# Average efficiency of class A and class B amplifiers for a Rayleigh-distributed envelope

## Question

I have a 5G signal with a Rayleigh-distributed envelope. Crest-factor reduction brings its peak-to-average power ratio $X$ to 7 dB, and the signal then drives a GaN output stage whose drain supply voltage is fixed.

For a steady carrier at full amplitude, the ideal efficiencies are $1/2$ in class A and $\pi/4$ in class B. To get the efficiency with modulation, I inserted the average output power into the steady-carrier formulas. This gave $1/(2X)$ for class A and $\pi/(4\sqrt X)$ for class B. My notes agree on class A, but for class B they have

$$\eta_B=\frac{\sqrt\pi}{2}\,\frac{1}{\sqrt X}.$$

Which class B formula is right, where does the $\sqrt\pi$ come from, and what does the clipping in the crest-factor reduction do to the result?

## Answer

Your notes are right in the limit of rare clipping. The supply power in class B is proportional to the envelope itself, not to its square, so the average efficiency needs the mean envelope as well as the mean power. The mean of a Rayleigh envelope brings in the $\sqrt\pi$. With clipping included, the class A result stays as it is and the class B result acquires a factor that can be written in closed form.

### 1. Premises and conventions

**Signal.** Over one carrier cycle the envelope $r$ and the phase are treated as constant. With $\theta$ the carrier phase angle, the load voltage is $v_L=-r\cos\theta$. The envelope $r\ge 0$ is thus the amplitude of the load voltage.

**Peak-to-average ratio.** Let $A$ be the largest value of the envelope. Angle brackets denote the average over a long time. I define

$$X=\frac{A^2}{\langle r^2\rangle}.$$

This is the ratio of envelope powers, each already averaged over a carrier cycle. A steady carrier has $X=1$ in this convention. A value of $L$ decibels means $X=10^{L/10}$.

**Circuit.** The drain is fed from a fixed voltage $V$ through a lossless choke. The choke is a short circuit at dc and at envelope frequencies, and an open circuit at the carrier and its harmonics. A blocking capacitor leads from the drain to the load resistance $R$. It passes the carrier and blocks the slow currents. A lossless resonator in parallel with the load short-circuits the harmonics and leaves the carrier with its modulation unaffected.

The load voltage therefore contains the carrier component alone, and the drain voltage is

$$v_D=V-r\cos\theta .$$

**Transistor.** The drain current $i_D\ge 0$ is set by the input signal, whatever the drain voltage is, as long as $v_D\ge 0$. The saturation voltage is thus taken as zero. The condition $v_D\ge0$ requires $r\le V$. I set the peak envelope to this limit, $A=V$. The output envelope is proportional to the input envelope.

**Efficiency.** I use the drain efficiency, which is average power in the load divided by average power from the drain supply:

$$\eta=\frac{\langle P_{out}\rangle}{\langle P_{dc}\rangle}.$$

Input drive power is not counted. In both classes, the output power during a carrier cycle with envelope $r$ is

$$P_{out}(r)=\frac{r^2}{2R}.$$

### 2. Supply power in class A

In class A, the transistor conducts throughout the cycle around a fixed bias current $I_Q$:

$$i_D=I_Q+\frac rR\cos\theta .$$

The alternating part has amplitude $r/R$ because it flows through the load and must produce the voltage amplitude $r$ there.

The current must not become negative, even at the peak envelope $r=V$. This requires $I_Q\ge V/R$. The smallest permitted bias gives the highest efficiency, so I take $I_Q=V/R$. The cosine averages to zero over a cycle, and the supply delivers

$$P_{dc}^A=V I_Q=\frac{V^2}{R}.$$

This power does not depend on the envelope.

### 3. Supply power in class B

In class B, the transistor conducts for half of each cycle:

$$i_D=\begin{cases} I_p\cos\theta, & -\pi/2<\theta<\pi/2,\\ 0, & \text{otherwise.}\end{cases}$$

Two Fourier components of this pulse are needed. The cycle average is

$$I_0=\frac{1}{2\pi}\int_{-\pi/2}^{\pi/2}I_p\cos\theta\,d\theta=\frac{I_p}{\pi},$$

and the amplitude at the carrier frequency is

$$I_1=\frac1\pi\int_{-\pi/2}^{\pi/2}I_p\cos^2\theta\,d\theta=\frac{I_p}{2}.$$

The carrier component flows through the load, so $r=RI_1=RI_p/2$, or $I_p=2r/R$. The slow component comes from the supply, because the capacitor blocks that path. Hence

$$P_{dc}^B(r)=V I_0=\frac{2Vr}{\pi R}.$$

This power is proportional to the envelope. The supply voltage is fixed, but the supply current follows the modulation.

### 4. Checking the energy balance

The power turned into heat in the transistor is the cycle average of $v_Di_D$. It can be calculated without using the supply power. In class A it is

$$\frac1{2\pi}\int_0^{2\pi}(V-r\cos\theta)\,\frac{V+r\cos\theta}{R}\,d\theta
=\frac{V^2}{R}-\frac{r^2}{2R}.$$

In class B it is

$$\frac1{2\pi}\int_{-\pi/2}^{\pi/2}(V-r\cos\theta)\,\frac{2r}{R}\cos\theta\,d\theta
=\frac{2Vr}{\pi R}-\frac{r^2}{2R}.$$

Each right-hand side equals $P_{dc}-P_{out}$, as it must when the other components are lossless.

For a steady carrier of amplitude $r$, the ratios $P_{out}/P_{dc}$ are

$$e_A(r)=\frac{r^2}{2V^2},\qquad e_B(r)=\frac{\pi}{4}\,\frac rV .$$

At $r=V$ these give the full-amplitude values $1/2$ and $\pi/4$ from your question.

### 5. The average that determines the energy bill

Over a long time, the energy delivered to the load and the energy drawn from the supply add up separately. Their ratio is

$$\eta=\frac{\langle P_{out}\rangle}{\langle P_{dc}\rangle}
=\frac{\langle e(r)\,P_{dc}(r)\rangle}{\langle P_{dc}(r)\rangle}.$$

The average efficiency is therefore the mean of the steady-carrier efficiency, weighted by supply power.

For class A the weight is constant, and

$$\eta_A=\frac{\langle r^2\rangle}{2V^2}=\frac1{2X}.$$

The last step uses $A=V$ and the definition of $X$. No envelope distribution has been assumed, so this result holds for every envelope with peak $V$, clipped or not.

For class B,

$$\eta_B=\frac{\langle r^2\rangle/(2R)}{2V\langle r\rangle/(\pi R)}
=\frac{\pi}{4}\,\frac{\langle r^2\rangle}{V\langle r\rangle}.$$

Here the mean envelope $\langle r\rangle$ enters, and $X$ alone does not fix it. This is where the distribution is needed.

### 6. The Rayleigh envelope and the limiter

Let $\rho$ be the envelope before crest-factor reduction, scaled to volts at the load. Its in-phase and quadrature components are taken as independent normal variables with zero mean and the same variance $\sigma^2$.

This premise follows from the central limit theorem for a sum of $N\to\infty$ subcarriers of equal power, at a fixed instant within a symbol, if their data are independent and drawn from the same square QAM constellation with equally likely points. Each subcarrier then contributes equal and uncorrelated variances to the two components, and a phase rotation does not change this.

I also take time averages to equal averages over the distribution. With $\Omega=2\sigma^2=\langle\rho^2\rangle$, integration over the plane of the two components outside a circle of radius $a$ gives

$$P(\rho>a)=\int_a^\infty\frac{2\rho}{\Omega}e^{-\rho^2/\Omega}\,d\rho=e^{-a^2/\Omega}.$$

The integrand is the Rayleigh density.

Crest-factor reduction is modelled as a limiter that keeps the phase and cuts the envelope at $A$:

$$r=\min(\rho,A).$$

No filter follows the limiter in this model. Define

$$u=\frac{A^2}{\Omega}.$$

This is the ratio of the clipping power to the average power before clipping. The fraction of time spent at the limit is $P(\rho>A)=e^{-u}$.

The moments of $r$ follow from an identity for $n\ge1$:

$$r^n=\int_0^A n a^{n-1}\,\mathbf 1[\rho>a]\,da .$$

The indicator $\mathbf 1[\rho>a]$ is 1 if $\rho>a$ and 0 otherwise, so the integral stops at the smaller of $\rho$ and $A$. The integrand is non-negative, which permits averaging under the integral sign:

$$\langle r^n\rangle=\int_0^A n a^{n-1}e^{-a^2/\Omega}\,da .$$

For $n=2$ this gives

$$\langle r^2\rangle=\Omega\left(1-e^{-u}\right),$$

and for $n=1$

$$\langle r\rangle=\int_0^A e^{-a^2/\Omega}\,da=\frac{\sqrt{\pi\Omega}}{2}\,\operatorname{erf}\sqrt u .$$

The Gaussian integral in $\langle r\rangle$ is the source of the $\sqrt\pi$.

### 7. Class B efficiency with clipping

The peak-to-average ratio after clipping is

$$X=\frac{A^2}{\langle r^2\rangle}=\frac{u}{1-e^{-u}}.$$

This relation has one solution $u>0$ for each $X>1$. To see this, differentiate:

$$\frac{dX}{du}=\frac{1-(1+u)e^{-u}}{(1-e^{-u})^2}>0,$$

where the sign follows from $e^u>1+u$. As $u$ runs from zero to infinity, $X$ rises continuously from 1 without bound.

Insert the two moments into the class B formula, with $V=A=\sqrt{u\Omega}$:

$$\eta_B=\frac{\pi}{4}
\frac{\Omega(1-e^{-u})}{\sqrt{u\Omega}\;\tfrac12\sqrt{\pi\Omega}\,\operatorname{erf}\sqrt u}
=\frac{\sqrt\pi}{2}\,\frac{1-e^{-u}}{\sqrt u\,\operatorname{erf}\sqrt u}.$$

Since $u=X(1-e^{-u})$, the factor $\sqrt u$ can be replaced by $\sqrt X\sqrt{1-e^{-u}}$. The result is

$$\boxed{\;\eta_B=\frac{\sqrt\pi}{2\sqrt X}\,K(u),\qquad
K(u)=\frac{\sqrt{1-e^{-u}}}{\operatorname{erf}\sqrt u}\;}$$

The factor $K$ contains the whole effect of clipping at a given final $X$.

### 8. Bounds on the clipping factor

The factor $K$ can be bounded by comparing two areas. For $s=\sqrt u$, write the square of the error function as a double integral:

$$\operatorname{erf}^2 s=\frac1\pi\int_{-s}^{s}\!\int_{-s}^{s}e^{-x^2-y^2}\,dx\,dy .$$

The square of integration contains the disc of radius $s$ around the origin. The integrand is positive, so the integral over the disc is smaller:

$$\operatorname{erf}^2 s>\frac1\pi\int_0^s 2\pi q\,e^{-q^2}\,dq=1-e^{-s^2}.$$

This proves $K<1$. The error function is also less than 1, which gives a lower bound. Together,

$$\sqrt{1-e^{-u}}<K(u)<1 .$$

When $X\to\infty$, also $u\to\infty$, and both bounds go to 1. Therefore

$$\eta_B\sqrt X\;\longrightarrow\;\frac{\sqrt\pi}{2}\qquad(X\to\infty).$$

This is the formula in your notes:

$$\boxed{\;\eta_A=\frac1{2X},\qquad \eta_B\simeq\frac{\sqrt\pi}{2}\,\frac1{\sqrt X}\quad\text{for } e^{-u}\ll1\;}$$

At finite $X$ the short class B formula lies above the clipped-envelope result, and its relative excess is $1/K-1$.

The opposite limit is a second check. For $u\to0$, the limiter holds the envelope at $A$ almost all the time, and $X\to1$. Then $1-e^{-u}\to u$ and $\operatorname{erf}\sqrt u\to2\sqrt{u/\pi}$ to leading order, so $K\to\sqrt\pi/2$ and $\eta_B\to\pi/4$. This is the steady-carrier value at full amplitude.

The plot below shows the average efficiencies against $X$ in decibels, with the peak envelope held at $A=V$, together with your class B formula $\pi/(4\sqrt X)$. The class B result with clipping starts close to your formula at small $X$ and moves up to the short formula from your notes as $X$ grows. At your 7 dB it almost coincides with the short formula, and class A lies far below.

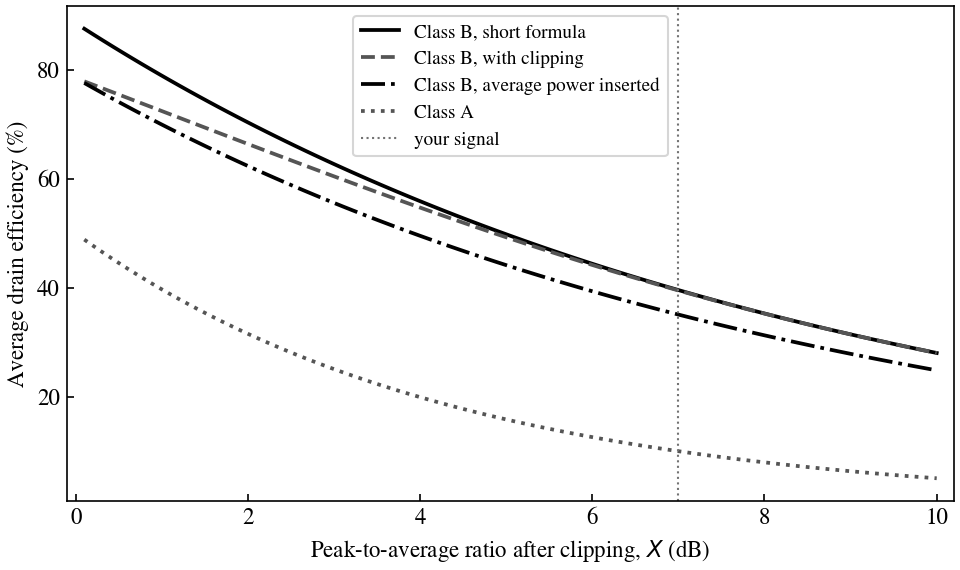

### 9. Why inserting the average power misses

Your calculation evaluates $e_B$ at the root-mean-square envelope:

$$e_B\!\left(\sqrt{\langle r^2\rangle}\right)=\frac{\pi}{4}\frac{\sqrt{\langle r^2\rangle}}{V}=\frac{\pi}{4\sqrt X}.$$

This answers a different question, namely the efficiency of a steady carrier with the same average output power. Such a carrier draws a supply power proportional to $\sqrt{\langle r^2\rangle}$, whereas the modulated signal draws one proportional to $\langle r\rangle$.

Dividing the modulated result by the steady-carrier result gives

$$\frac{\eta_B}{e_B\!\left(\sqrt{\langle r^2\rangle}\right)}=\frac{\sqrt{\langle r^2\rangle}}{\langle r\rangle}\ge1 .$$

The inequality holds because the variance $\langle r^2\rangle-\langle r\rangle^2$ is not negative. For the unclipped Rayleigh envelope, the ratio is $\sqrt\Omega/(\tfrac12\sqrt{\pi\Omega})=2/\sqrt\pi$. This factor turns your $\pi/(4\sqrt X)$ into $\sqrt\pi/(2\sqrt X)$.

A plain time average of the efficiency fails in another way. It gives $\langle e_B\rangle=(\pi/4)\langle r\rangle/V$, in which moments of low envelope count as much as moments of high envelope, although they draw less supply power. In class A, inserting the average power does work, because the supply power is constant and $e_A$ is proportional to the output power.

### 10. Numbers for the stage with crest-factor reduction

Take 7 dB as the peak-to-average ratio after clipping. The model stage has an assumed drain supply of 50 V and an assumed peak envelope power of 100 W. The ideal-transistor premises contain no material property of GaN, so the values below belong to this model of the stage.

**Signal.** The power ratio is $X=10^{L/10}=$ 5.012. Solving $X=u/(1-e^{-u})$ gives $u=$ 4.977. The limiter is active for a fraction $e^{-u}$ of the time, or 0.69 %. The clipping factor is $K=$ 0.99815.

**Circuit.** The peak envelope power is $V^2/(2R)$, which fixes the load resistance at $R=$ 12.5 Ω. The average output power is the peak power divided by $X$, or 20.0 W in both classes.

**Efficiency.** Class A gives $1/(2X)=$ 9.98 %. For class B, the short formula gives 39.59 %, and multiplication by $K$ gives 39.51 %. The short formula is thus too high by a relative 0.19 %. Inserting the average power into the steady-carrier formula would have given 35.08 %.

The supply power follows from $\langle P_{dc}\rangle=\langle P_{out}\rangle/\eta$, and the heat is the difference between supply and output power:

| Average quantity | Class A | Class B, with clipping |
|---|---:|---:|
| Output power (W) | 20.0 | 20.0 |
| Drain efficiency (%) | 9.98 | 39.5 |
| Supply power (W) | 200 | 50.5 |
| Supply current (A) | 4 | 1.01 |
| Heat in the transistor (W) | 180 | 30.5 |

For the same signal and the same output power, the class B model draws 3.96 times less supply power than the class A model.